Page–Wootters conditional dynamics: margin comments on two-time probabilities

**1. On the model and its conventions.** Two photons carry polarisation qubits: C is the clock, S the system, and C is written first. The states |0⟩ and |1⟩ are linear polarisations along the fast and slow axes of the birefringent plates, and |±⟩ = (|0⟩ ± |1⟩)/√2. Take H_C = H_S = (ħω/2)σz, with σz|0⟩ = |0⟩ and σz|1⟩ = −|1⟩. The entangled pair

Ψ = (|0⟩|1⟩ − |1⟩|0⟩)/√2

satisfies (H_C + H_S)Ψ = 0, since each term has opposite energies. The clock states are |t⟩ = exp(−iH_C t/ħ)|+⟩.

**2. On "hence the Schrödinger equation".** Set ψ(t) = ⟨t|Ψ⟩, a vector of S. Because ⟨t| = ⟨+|exp(+iH_C t/ħ), differentiation gives

iħ dψ/dt = −⟨t|H_C|Ψ⟩ = ⟨t|H_S|Ψ⟩ = H_S ψ.

The constraint is used at the second equality. Here ψ(t) = −U(t)|−⟩/√2, with U(t) = exp(−iH_S t/ħ).

**3. On the interaction term.** If instead (H_C + H_S + H_int)Ψ = 0, the same step leaves ⟨t|H_int|Ψ⟩ on the right. To write it through ψ, insert the clock identity. Over one period T = 2π/ω it reads (ω/π)∫dt′ |t′⟩⟨t′| = 1, so

iħ dψ/dt = H_S ψ + (ω/π)∫dt′ ⟨t|H_int|t′⟩ψ(t′).

The weight ω/π belongs to this two-level clock. Below, H_int = 0.

**4. A WRONG attempt at two times.** Question: S gave a at reading t₁; what is the probability of b at t₂ = t₁ + τ? Both a and b are + or −, and a has nonzero probability at t₁. The attempt projects twice, with E(a,t) = |t⟩⟨t| ⊗ |a⟩⟨a|:

p(b|a) = ‖E(b,t₂)E(a,t₁)Ψ‖² / ‖E(a,t₁)Ψ‖²   (wrong)
= |⟨t₂|t₁⟩|² |⟨b|a⟩|²
= cos²(θ/2) δ_ab, where θ = ωτ.

Its wrong answer: a photon found in + at t₁ has zero probability of being found in − at t₂.

**5. The symptom.** The outcomes b = ± are exhaustive, yet their probabilities sum to cos²(θ/2), which is below 1 unless θ is a multiple of 2π. Dividing by this sum, where it is nonzero, gives δ_ab for every τ: the polarisation is frozen. Comment 2 contradicts that, because ⟨−|U(τ)|+⟩ = −i sin(θ/2).

**6. The faulty line.** It is the first line of the attempt. E(a,t₁)Ψ is proportional to |t₁⟩|a⟩, which violates the constraint: in this state the mean of (H_C + H_S)² is (ħω)²/2, not 0. The derivation in comment 2 therefore does not apply to it. Projecting on t₂ yields ⟨t₂|t₁⟩|a⟩, an overlap of clock states in which U(τ) is missing. One remedy is to keep the first result in a record that can be read at t₂.

**7. The mended derivation.** Add an ancilla M with H_M = 0, ready state |r⟩ and orthonormal record states |m₊⟩, |m₋⟩. At reading t₁ a unitary copies the result: |a⟩|r⟩ → |a⟩|m_a⟩. This fixes the initial value of the conditional state after recording:

φ(t₁) = Σ_a |a⟩⟨a|ψ(t₁)⟩ |m_a⟩.

From then on M is uncoupled. Let φ(t) = U(t − t₁)φ(t₁), and build the state of clock, system and record

Φ = (ω/π)∫dt |t⟩φ(t), over one period from t₁.

It obeys the constraint: (H_C + H_S)|t⟩φ(t) = iħ d(|t⟩φ(t))/dt, and |t⟩φ(t) returns to its initial value after T because both factors change sign. It also gives ⟨t|Φ⟩ = φ(t), because ⟨t|t′⟩ = cos(ω(t − t′)/2) reproduces both frequencies ±ω/2 contained in φ. At t₂, one reading of the clock, S and M gives

p(b|a) = ‖⟨b|⟨m_a|φ(t₂)⟩‖² / ‖⟨m_a|φ(t₂)⟩‖² = |⟨b|U(τ)|a⟩|².

Thus p(+|+) = cos²(θ/2) and p(−|+) = sin²(θ/2), with sum 1. The attempt had the first value right and lost the second.

How much probability does the attempt lose as the clock advances between the two readings? The plot shows p(−|+) from both derivations against θ = ωτ, from 0 to π. With the record it rises from 0 to 1, while repeated projection keeps it at 0, so the gap between the curves is the lost probability.

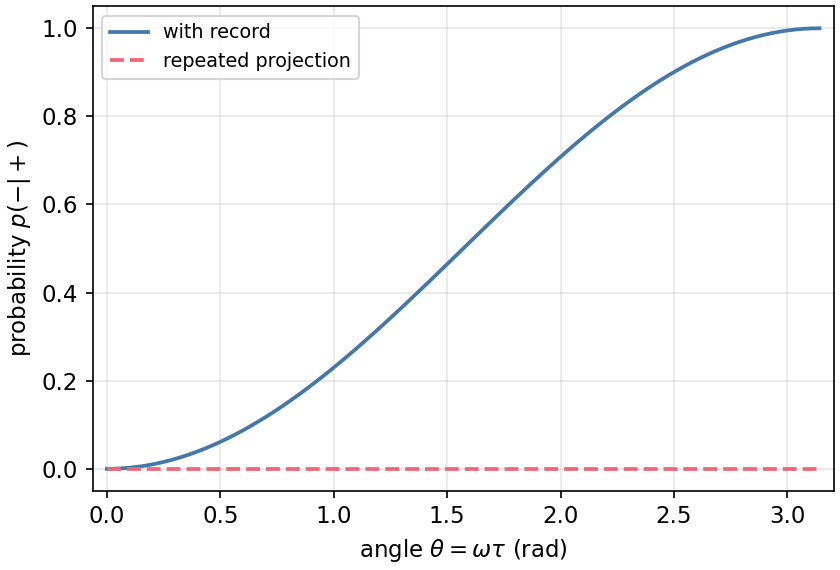

**8. The size of the error.** A plate of thickness L and index difference Δn between slow and fast axes applies U(τ), up to a common phase, with θ = 2πΔn L/λ. Consider a model plate with assumed Δn = 0.009, L = 20000 nm and vacuum wavelength λ = 810 nm. Then θ = 1.40 rad, and

| Quantity | Repeated projection | With record |
|---|---|---|
| p(+ given +) | 0.587 | 0.587 |
| p(− given +) | 0 | 0.413 |
| sum | 0.587 | 1 |

The slip loses a probability of 0.413. If its values are renormalised to 1 and 0, each is off by this same amount, upwards for + and downwards for −. These numbers belong to the model plate.